# Grid error of a pattern-density flare map

## The claim

**Lecturer:** Describe the layout, at wafer scale, by a function $m(\mathbf r)$ that equals 1 where the pattern is bright, equals 0 where it is dark, and vanishes outside a finite field. We take scattered light to add in intensity, with a kernel $k$ that depends on distance. With the observation point at the origin, the flare as a fraction of the clear-field intensity is

$$F=\int k(r)\,m(\mathbf r)\,d^2r,\qquad k(r)=\frac{K}{r^{p}}\quad\text{for } r\ge r_0, \tag{1}$$

where $K>0$ and $p>1$.

Now lay down a square grid of side $h$, at any offset. In each cell $c$ that lies wholly in $r\ge r_0$, replace $m$ by its mean $\rho_c$ over that cell. Cells that reach inside the circle $r=r_0$ keep their polygons. Call the union of the replaced cells $\Omega$, and write $e=\rho_c-m$ in each of them. The grid error, map minus layout, is

$$\Delta F=\int_\Omega k(r)\,e(\mathbf r)\,d^2r . \tag{2}$$

I claim that, to leading order in $\varepsilon=h/r_0$ and for any layout,

$$|\Delta F|\le B=\frac{\pi K p\,h\,r_0^{1-p}}{\sqrt2\,(p-1)} . \tag{3}$$

**Student:** I doubt the first power of $h$. Replacing a function by one value per cell looks like the midpoint rule, and for a smooth function that has an error of order $h^2$.

**Lecturer:** In the midpoint rule the linear term integrates to zero over each cell. Here the linear term of the kernel is multiplied by $e$. The integral of $e$ over a cell is zero, by the definition of $\rho_c$, but its first moment need not be, because the bright part can sit on one side of the cell. The map keeps the bright area and discards its position.

## First derivation: cell by cell

**Lecturer:** Take one cell, with centre $\mathbf r_c$. Since $e$ integrates to zero there, I may subtract a constant from the kernel without changing that cell's error:

$$\Delta F_c=\int_c\left[k(r)-k(r_c)\right]e(\mathbf r)\,d^2r . \tag{4}$$

I bound the two factors separately. The gradient of the kernel has magnitude $pKr^{-p-1}$. If $d_c$ is the distance from the origin to the nearest point of the cell, its largest value in the cell is $G_c=pKd_c^{-p-1}$. The segment from the centre to any point of the cell stays in the cell and is no longer than half the diagonal. The mean value theorem then gives

$$|k(r)-k(r_c)|\le \frac{h}{\sqrt2}\,G_c .$$

**Student:** And $|e|\le1$, so the cell contributes at most $G_ch^3/\sqrt2$.

**Lecturer:** That is true, but it gives away a factor of 2. The bright part has area $\rho_ch^2$, and there $|e|=1-\rho_c$. The dark part has area $(1-\rho_c)h^2$, and there $|e|=\rho_c$. Hence

$$\int_c|e|\,d^2r=2\rho_c(1-\rho_c)\,h^2\le\frac{h^2}{2},$$

with the maximum at half density. Putting the two factors into (4),

$$|\Delta F_c|\le\sqrt2\,\rho_c(1-\rho_c)\,G_ch^3\le\frac{h}{2\sqrt2}\,G_ch^2 . \tag{5}$$

**Student:** The cell errors have either sign. Shouldn't they be added in quadrature?

**Lecturer:** That would need a statistical premise about the layout, and we have made none. A layout can have the bright part of every cell on the side facing the origin, and then the errors share one sign. So I add magnitudes. To leading order in $\varepsilon$, the sum of $G_ch^2$ is the integral of the gradient magnitude over the exterior of the circle:

$$|\Delta F|\le\frac{h}{2\sqrt2}\int_{r_0}^\infty \frac{pK}{r^{p+1}}\,2\pi r\,dr=\frac{h}{2\sqrt2}\,\frac{2\pi pK\,r_0^{1-p}}{p-1}=B . \tag{6}$$

**Student:** You took the largest gradient in each cell and then replaced it by the local gradient under the integral. That step lowers an upper bound. How do I know that the loss is of higher order?

**Lecturer:** Keep the inequality throughout. A point of the cell at radius $r$ is within one diagonal, $\delta=\sqrt2\,h$, of the nearest point. Therefore $d_c\ge r-\delta$, and also $d_c\ge r_0$. The cells do not overlap and all lie outside the circle, so

$$\sum_cG_ch^2\le 2\pi pK\left[\int_{r_0}^{r_0+\delta}\frac{r\,dr}{r_0^{p+1}}+\int_{r_0+\delta}^\infty\frac{r\,dr}{(r-\delta)^{p+1}}\right].$$

The first integral is $(r_0\delta+\delta^2/2)\,r_0^{-p-1}$. The second, after a shift of the variable by $\delta$, is $r_0^{1-p}/(p-1)+\delta\,r_0^{-p}/p$. Multiplying by $h/(2\sqrt2)$ and collecting powers of $\varepsilon$ gives

$$|\Delta F|\le B\left[1+\sqrt2\,\frac{p^2-1}{p}\,\varepsilon+(p-1)\,\varepsilon^2\right]. \tag{7}$$

This holds for any cell size, and at fixed $p$ the bracket tends to 1 as $\varepsilon\to0$. That proves (3).

## Second derivation: counting cells on circles

**Student:** All of that rests on comparing the kernel with its value at a cell centre. Can you reach the result without that comparison?

**Lecturer:** Yes, by writing the kernel as a stack of uniform discs. With $\Theta$ the unit step function, for $r\ge r_0$,

$$k(r)=\int_r^\infty\frac{pK}{s^{p+1}}\,ds=\int_{r_0}^\infty\frac{pK}{s^{p+1}}\,\Theta(s-r)\,ds .$$

Insert this in (2). The function $e$ is bounded and vanishes outside a finite region, so Fubini's theorem allows the order of integration to be exchanged:

$$\Delta F=\int_{r_0}^\infty\frac{pK}{s^{p+1}}\,D(s)\,ds,\qquad D(s)=\int_{\Omega,\;r<s}e\,d^2r . \tag{8}$$

The quantity $D(s)$ is the amount by which the map miscounts the bright area inside a circle of radius $s$. It contains no kernel, so what remains is geometry.

**Student:** The disc holds about $\pi s^2/h^2$ cells, each of area $h^2$. Why should the miscount shrink with $h$ at all?

**Lecturer:** A cell wholly inside the disc contributes zero, because the map preserves its bright area. A cell wholly outside contributes zero too. That leaves the replaced cells that the circle cuts.

Let such a cell have a fraction $f$ of its area inside the circle. Let the layout have mean density $\rho_{\rm in}$ on that part and $\rho_{\rm out}$ on the rest, so that $\rho_c=f\rho_{\rm in}+(1-f)\rho_{\rm out}$. The cell's contribution to $D$ is

$$fh^2\,(\rho_c-\rho_{\rm in})=f(1-f)\,(\rho_{\rm out}-\rho_{\rm in})\,h^2 .$$

Both densities lie between 0 and 1, and $f(1-f)\le1/4$. Each cut cell therefore contributes at most $h^2/4$ in magnitude.

**Student:** Then you need the number of cut cells, and that depends on where the origin sits in the grid.

**Lecturer:** An upper limit does not. The circle has width $2s$, so it meets at most $2s/h+1$ vertical grid lines, each at most twice. The same holds for the horizontal lines. That makes at most $8s/h+4$ meeting points, which divide the circle into at most that many arcs. Each arc stays within one cell, and each cut cell contains an arc. A circle that meets no line lies in a single cell and obeys the same limit. Multiplying the count by $h^2/4$,

$$|D(s)|\le 2sh+h^2 . \tag{9}$$

Insert (9) in (8) and integrate the two terms:

$$|\Delta F|\le\frac{2Kp\,h\,r_0^{1-p}}{p-1}+\frac{Kh^2}{r_0^{p}}=\frac{Kp\,h\,r_0^{1-p}}{p-1}\left[2+\frac{p-1}{p}\,\varepsilon\right]. \tag{10}$$

**Student:** Your leading coefficient is now 2, where (3) has $\pi/\sqrt2$, which is 2.22. The two derivations disagree.

**Lecturer:** They are upper bounds, and the smaller implies the larger, so (10) proves (3) a second time. It also gives more. Since $(p-1)/p<1$, the bracket in (10) stays below $\pi/\sqrt2$ whenever

$$\varepsilon\le\frac{\pi}{\sqrt2}-2,$$

that is, for $\varepsilon$ up to 0.221. In that range (3) holds as it stands, with no correction term, for every $p>1$.

**Student:** I would still like to know where the first route lost the difference.

**Lecturer:** It charged every cell the half diagonal. To leading order the kernel changes with the radial part of the displacement from the cell centre. For a cell seen at an angle $\theta$ to a grid axis, that part is at most $h(|\cos\theta|+|\sin\theta|)/2$, which reaches $h/\sqrt2$ along the diagonals and is smaller elsewhere. Use this distance in (6), and the coefficient $\pi/\sqrt2$ becomes

$$\frac14\int_0^{2\pi}\left(|\cos\theta|+|\sin\theta|\right)d\theta=2,$$

which is the coefficient found by counting.

## A memory array

**Student:** An upper bound that is linear in $h$ does not show that any error is linear in $h$. The true worst case could still be quadratic.

**Lecturer:** Then take an explicit layout. An array of lines and spaces fills $x\ge r_0$, the rest is dark, and a grid line runs along the array edge. The lines are parallel to $y$ and have pitch $\Lambda=h/n$, with $n$ a positive integer. In each period the half nearer the origin is bright. Every array cell then has $\rho_c=1/2$. We take the limit of a large array, which exists because the sum of the cell bounds (5) converges.

Integrating the kernel along the lines gives

$$q(x)=\int_{-\infty}^\infty k\,dy=A_pK\,x^{1-p},\qquad A_p=\int_{-\infty}^\infty\frac{dt}{(1+t^2)^{p/2}} .$$

We have $e=-1/2$ on the bright half of a period and $e=+1/2$ on the dark half. The period that starts at $x_j=r_0+j\Lambda$ therefore contributes

$$\frac12\int_0^{\Lambda/2}\left[q(x_j+u+\Lambda/2)-q(x_j+u)\right]du\simeq\frac{\Lambda^2}{8}\,q'(x_j),$$

to leading order in $\Lambda/r_0$. There is one period per length $\Lambda$, so to the same order

$$\Delta F\simeq\frac{\Lambda}{8}\int_{r_0}^\infty q'(x)\,dx=-\frac{A_p}{8}\,K\Lambda\,r_0^{1-p}. \tag{11}$$

The sign is negative because averaging moves bright area away from the observation point. For any $h$, choose $\Lambda=h$. The largest error over layouts and grid offsets then lies between $A_pKhr_0^{1-p}/8$ and $B$, to leading order. Both limits are linear in $h$, so no quadratic bound can cover all layouts.

**Student:** What does that amount to for the flare map of an EUV memory array?

**Lecturer:** Take cells of side 0.5 µm outside a radius of 5 µm, so that $\varepsilon$ is 0.10, within the range where (3) needs no correction. For a model kernel, assume $p=3$, and assume that a fully bright plane beyond $r_0$ would give a flare $T$ of 4 %. For $p>2$, integrating (1) over that region gives

$$T=\frac{2\pi K\,r_0^{2-p}}{p-2},$$

so $K$ is 0.0318 µm. For this exponent $A_p=2$. With an assumed fine pitch of 50 nm as a second layout, the model gives the following values.

| Quantity | Percent of clear-field intensity |
|---|---|
| Bound $B$, equation (3) | 0.212 |
| First route at finite $h$, equation (7) | 0.296 |
| Second route at finite $h$, equation (10) | 0.197 |
| Error (11), pitch equal to the cell side | −0.0159 |
| Error (11), pitch 50 nm | −0.00159 |

For an assumed error allowance of 0.1 %, the linearity of (3) shows that cells of side 0.236 µm suffice for any layout.

To leading order, the worst error over layouts lies between $B$ and the error (11) of the array with $\Lambda=h$, and on logarithmic axes against $h$ these are parallel lines of slope 1, drawn here for $p=3$, $r_0=5$ µm and a bright-plane flare of 4 %. The finite-cell bound (7) approaches $B$ from above as the cells shrink, while (10) lies slightly below $B$ except at the largest cells. The level line for the 50 nm pitch applies only where $h$ is a whole number of periods.

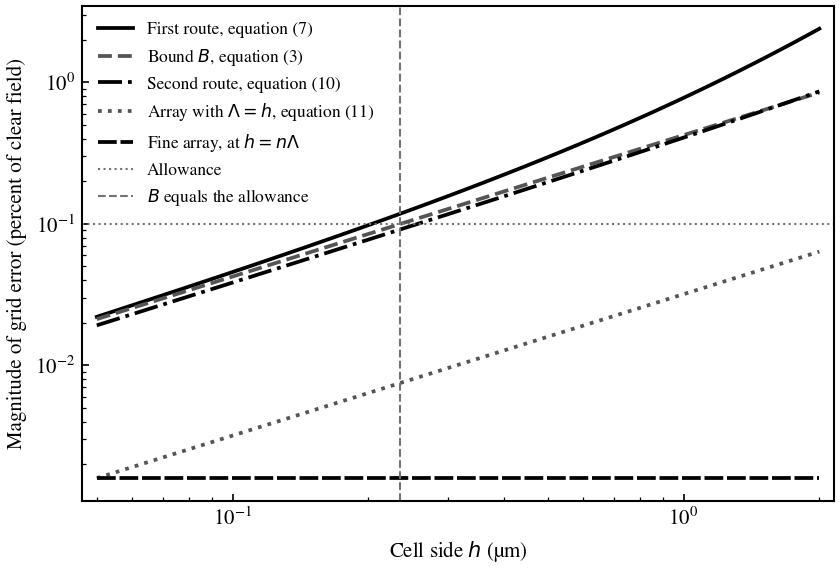

**Student:** The fine array is below one percent of the bound, and (11) does not even contain $h$. Would smaller cells help it?

**Lecturer:** Not while each cell holds a whole number of periods and the array edge stays on a grid line. The map is then $1/2$ throughout the array for every such $h$, and the error is set by the pitch. The linear law describes the worst case over layouts; a particular layout need not follow it.

## What each route assumes

**Student:** Start with what they share. Did either one need the layout to be binary?

**Lecturer:** Both need the linear superposition (1), with the kernel integrated over each cell as in (2). Both need the map to preserve the bright area of every replaced cell. As for the layout, $0\le m\le1$ is enough. The second route used nothing more than densities between 0 and 1. In the first, write $m-\rho_c=m(1-\rho_c)-(1-m)\rho_c$. The triangle inequality then gives $\int_c|e|\,d^2r\le2\rho_c(1-\rho_c)h^2$, and (5) survives.

**Student:** And why $p>1$, when the flare of an unbounded bright plane needs $p>2$?

**Lecturer:** The error involves the slope of the kernel, which falls faster by one power. Both (6) and the leading term of (10) reduce to $\int_{r_0}^\infty r^{-p}\,dr$, which converges for $p>1$. For $1<p\le2$ the finite field keeps $F$ finite, while the bound on $\Delta F$ is independent of the field size.

**Student:** What does the first route need that the second does not?

**Lecturer:** It needs a bound on the kernel's gradient inside each replaced cell, and those bounds must have a finite sum. The argument up to (5) makes no use of circular symmetry, so it applies to an anisotropic kernel with $G_c$ taken as the largest gradient in the cell. The cell shape enters through its convexity, its area and the greatest distance from its centre. This route also keeps the density: if every replaced cell that contains pattern has the same density $\rho$, the first inequality in (5) multiplies the bound (7) by $4\rho(1-\rho)$.

**Student:** And the second?

**Lecturer:** It writes the kernel as a stack of concentric discs, which uses the kernel's radial symmetry and its decay to zero at large distance. It needs straight, equally spaced grid lines for the count. It does not need a bounded gradient. A downward step of height $J$ at radius $s$ is one more disc in the stack, and by (9) it adds at most $J(2sh+h^2)$ to the error.

**Student:** Then I object to your rule about whole cells. Suppose I switch from polygons to the map on the circle $r=r_0$ itself, straight through the cells that it cuts.

**Lecturer:** That changes the problem. The part of a cut cell outside the circle need not keep its bright area, so the subtraction in (4) is no longer allowed there. The second route still works. Average every cell, and let $\tilde D(s)$ be the resulting miscount in the full disc of radius $s$; it obeys (9) by the same count. In (8), $D(s)$ is replaced by $\tilde D(s)-\tilde D(r_0)$. The first term is again bounded by (10). The second adds $-k(r_0)\tilde D(r_0)$, whose magnitude is at most

$$\frac{K\,(2r_0h+h^2)}{r_0^{p}} .$$

This term is also of first order in $h$, so it belongs in the leading coefficient. In the model it is 0.134 % of the clear-field intensity, and it raises the bound (10) from 0.197 % to 0.331 %. The bound is linear in cell size under either rule, and the two derivations of (3) rest on replacing whole cells.